\section*{A zero-range centre in a magnetic field: the range correction}

An electron of mass $m$ and charge $-e$, with spin left out, moves in a uniform field $B$ along $z$. A fixed centre of scattering length $a$ sits at the origin. Set $l^2=\hbar/(eB)$ and $\omega_c=eB/m$. A state bound by $\varepsilon=x\hbar\omega_c$ below the lowest Landau level has energy $E=\hbar\omega_c(1/2-x)$.

Outside the centre, $\psi$ is proportional to the Green function with its source at the origin, and has zero angular momentum about $z$. On the axis each Landau level contributes one exponential, with $q_n=\sqrt{2(n+x)}/l$:
\begin{equation}
\psi=\frac{1}{l^2}\sum_{n=0}^{\infty}\frac{e^{-q_n|z|}}{q_n}
=\frac{1}{|z|}+\frac{\zeta(1/2,x)}{\sqrt2\,l}+O(|z|).
\end{equation}
Integrating over $n$ from $-x$ to infinity gives $1/|z|$; the sum minus this integral gives the Hurwitz zeta term.

\paragraph{Predict.} Where does the assumption of zero range enter?

It enters through the boundary condition $\psi\propto 1/r-1/a$ as $r\to0$, imposed with the same $a$ at every energy. Matching gives
\begin{equation}
\frac1a=-\frac{\zeta(1/2,x)}{\sqrt2\,l}.
\end{equation}
Since $\partial_x\zeta(1/2,x)=-\zeta(3/2,x)/2<0$, the zeta function falls monotonically, from $x^{-1/2}$ at small $x$ to $-2\sqrt{x}$ at large $x$. There is thus one root $x_0$ for either sign of $a$, and small negative $a$ gives $\varepsilon\simeq\hbar^2a^2/(2ml^4)$.

Now let the centre be a well $V(r)$ acting on s waves within a radius $R$ small against $l$, $|a|$ and $1/|k|$, where $k$ is the wave number just outside it. The effective-range expansion replaces $-1/a$ by $-1/a+r_ek^2/2$, with the effective range $r_e$ taken to be of order $R$.

\paragraph{Predict.} Does $\hbar^2k^2/(2m)$ equal $-\varepsilon$ or $E$?

In the symmetric gauge the Hamiltonian for this state is $p^2/(2m)+V+W$, with $W=m\omega_c^2\rho^2/8$ and $\rho$ the distance from the axis. Because $W$ vanishes at the centre, the answer is $E$, so $k^2=(1-2x)/l^2$.

By the Wronskian identity, the angular average $\overline W$ shifts the logarithmic derivative of $u=r\psi$ at $R$ by $(2m/\hbar^2)\int_0^R\overline W u^2\,dr/u(R)^2$. For $u$ of order $u(R)$ inside the well, this is of order $R^3/l^4$ and drops out at first order in $R$. Hence
\begin{equation}\label{eq:range}
\frac1a+\frac{r_e(2x-1)}{2l^2}=-\frac{\zeta(1/2,x)}{\sqrt2\,l}.
\end{equation}
Linearising about $x_0$ gives the first correction at fixed $a$:
\begin{equation}
\delta\varepsilon=\sqrt2\,\hbar\omega_c\,\frac{r_e}{l}\,\frac{2x_0-1}{\zeta(3/2,x_0)}.
\end{equation}
A positive $r_e$ strengthens the binding for $x_0>1/2$ and weakens it for $x_0<1/2$.

How large is the shift on either side of this change of sign? The plot shows $\delta\varepsilon$ at fixed $a$, in units of $\hbar\omega_c r_e/l$, against $x_0$; it crosses zero at $x_0=1/2$, where $k^2=0$. Below this point the weakening is slight, passing through a shallow minimum and vanishing as $x_0\to0$, while above it the gain grows steadily and reaches 0.54 in these units at $x_0=1$.

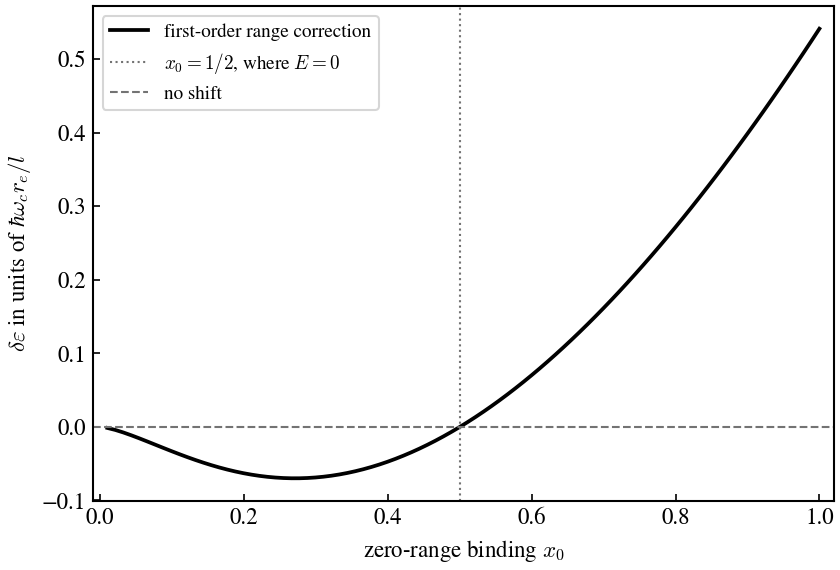

Model H$^-$ by such a centre with assumed values $a$ = 0.3 nm and $r_e$ = 0.1 nm; the energies that follow are the model's. At 1000 T, $l$ = 0.811 nm, $\hbar\omega_c$ = 0.116 eV and $x_0$ = 4.15. The zero-range binding is 0.481 eV, and $\delta\varepsilon$ = 0.141 eV adds 29\%. Without linearising, the root of (\ref{eq:range}) that continues $x_0$ gives 0.738 eV.

\paragraph{Predict.} How much of this gain depends on the field?

For $y=x-1/2\gg1$, the Euler--Maclaurin formula gives $\zeta(1/2,x)\simeq-2\sqrt y-y^{-3/2}/48$. Inserting this in (\ref{eq:range}) yields, through order $B^2$,
\begin{equation}
\varepsilon\simeq\frac{\hbar^2\kappa^2}{2m}+\frac{\hbar\omega_c}{2}
-\frac{\hbar^2}{24m\kappa^2l^4(1-\kappa r_e)},
\end{equation}
where $\kappa$ is the smaller root of $\kappa=1/a+r_e\kappa^2/2$, here 4.23 nm$^{-1}$. The change of the first term, the zero-field binding, reproduces the gain to within a thousandth.

If $\kappa$ is held fixed instead of $a$, the range acts through the last, diamagnetic term. Its zero-range magnitude of 0.410 meV grows at first order by the fraction $\kappa r_e$, or 0.173 meV, and reaches 0.711 meV with the full denominator.